Mean capillary pressure in a square bump array: one cell, one coordinate

I take one p × p cell of the array, with one vertical cylindrical bump of diameter d < p in a gap h. The smallest model I can solve has a single degree of freedom: a flat front, perpendicular to the flow, that sweeps the cell from one edge to the opposite one.

Premises: constant surface tension γ and contact angles, θ_s on both plates and θ_b on the bump; no gravity, no trapped gas. Young's law gives an energy release of γ cos θ per unit of wetted solid area. I count pressure as positive when it drives filling, P = −dF/dV, where F is the surface energy and V the filled volume. P is then the uniform counter-pressure that would hold the flat front in place.

Front on the bump

I put the front at x = −(d/2) cos φ from the bump axis, with φ running from 0 to π. Then

open width:  w = p − d sin φ
wetted bump perimeter:  s = d φ
volume step:  dV = h w (d/2) sin φ dφ

The energy changes by

dF = −2γ cos θ_s dV/h − γ cos θ_b h ds + γ h dw.

With ds = d dφ and dw = −d cos φ dφ, I get

P(φ) = 2γ cos θ_s/h + 2γ (cos θ_b + cos φ)/[sin φ (p − d sin φ)].

In front of and behind the bump, w = p is constant and P = 2γ cos θ_s/h.

Average over the cell

The second term of P, weighted with dV, releases

∫ γ h d (cos θ_b + cos φ) dφ = π γ h d cos θ_b  (φ from 0 to π).

The cos φ part, which comes from the changing front area, integrates to zero. The filled volume is h(p² − πd²/4), so the volume average is

Δp = 2γ cos θ_s/h + π γ d cos θ_b/(p² − πd²/4).

Numbers

For SnAgCu bumps treated as such cylinders, d = 100 µm, p = 200 µm and h = 80 µm. I assume γ = 0.03 N/m, θ_s = 30° and θ_b = 60°, so the pressures belong to the model.

plates:  650 Pa
bump:  147 Pa
mean Δp:  796 Pa

The local pressure swings about this mean:

φ = 30°:  P = 1740 Pa
φ = 90°:  P = 950 Pa
φ = 150°:  P = 357 Pa

The bump term changes sign at φ = π − θ_b, here 120°. Beyond that angle the growing front area costs more energy than wetting the bump releases.

φ is varied here along the bump, and the curve gives the local pressure P for d = 100 µm, p = 200 µm, h = 80 µm, γ = 0.03 N/m, θ_s = 30° and θ_b = 60°. P falls steadily as the front advances, passing first through the mean Δp and then, at φ = π − θ_b, through the plate term alone.

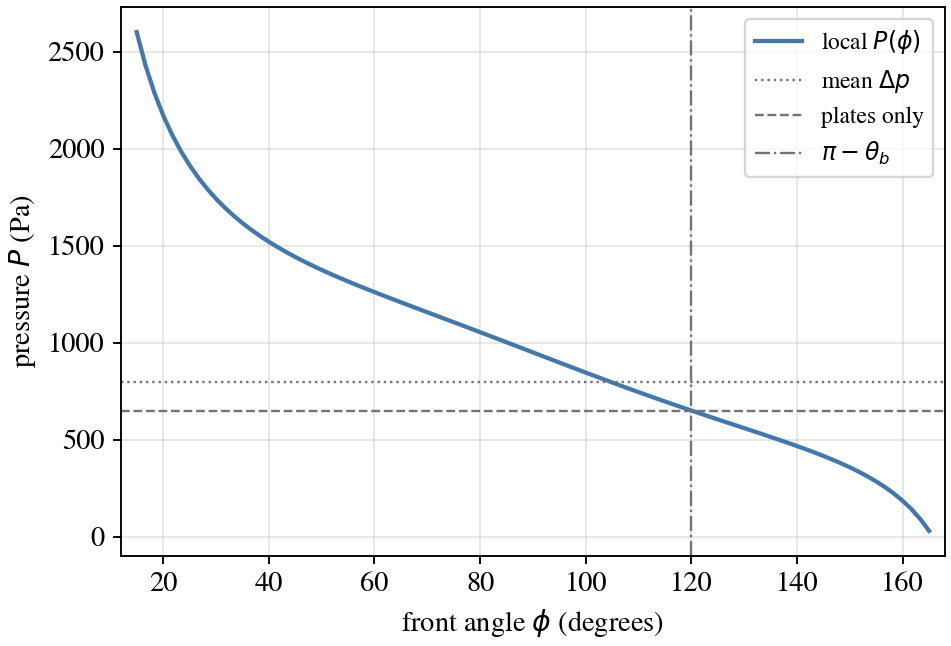

Comparison with the general statement

Now I drop the flat front and allow any shape that repeats after an advance by one pitch. Its liquid–gas area is the same at the start and the end of the period, so it contributes no net energy. Per cell, the newly wetted areas are 2(p² − πd²/4) on the plates and πdh on the bump. Dividing the released energy by the filled volume gives

Δp = [2γ cos θ_s (p² − πd²/4) + γ cos θ_b πdh]/[h(p² − πd²/4)],

which is the flat-front average term by term. The front shape alters P(φ) within the period, but not the energy released per volume filled.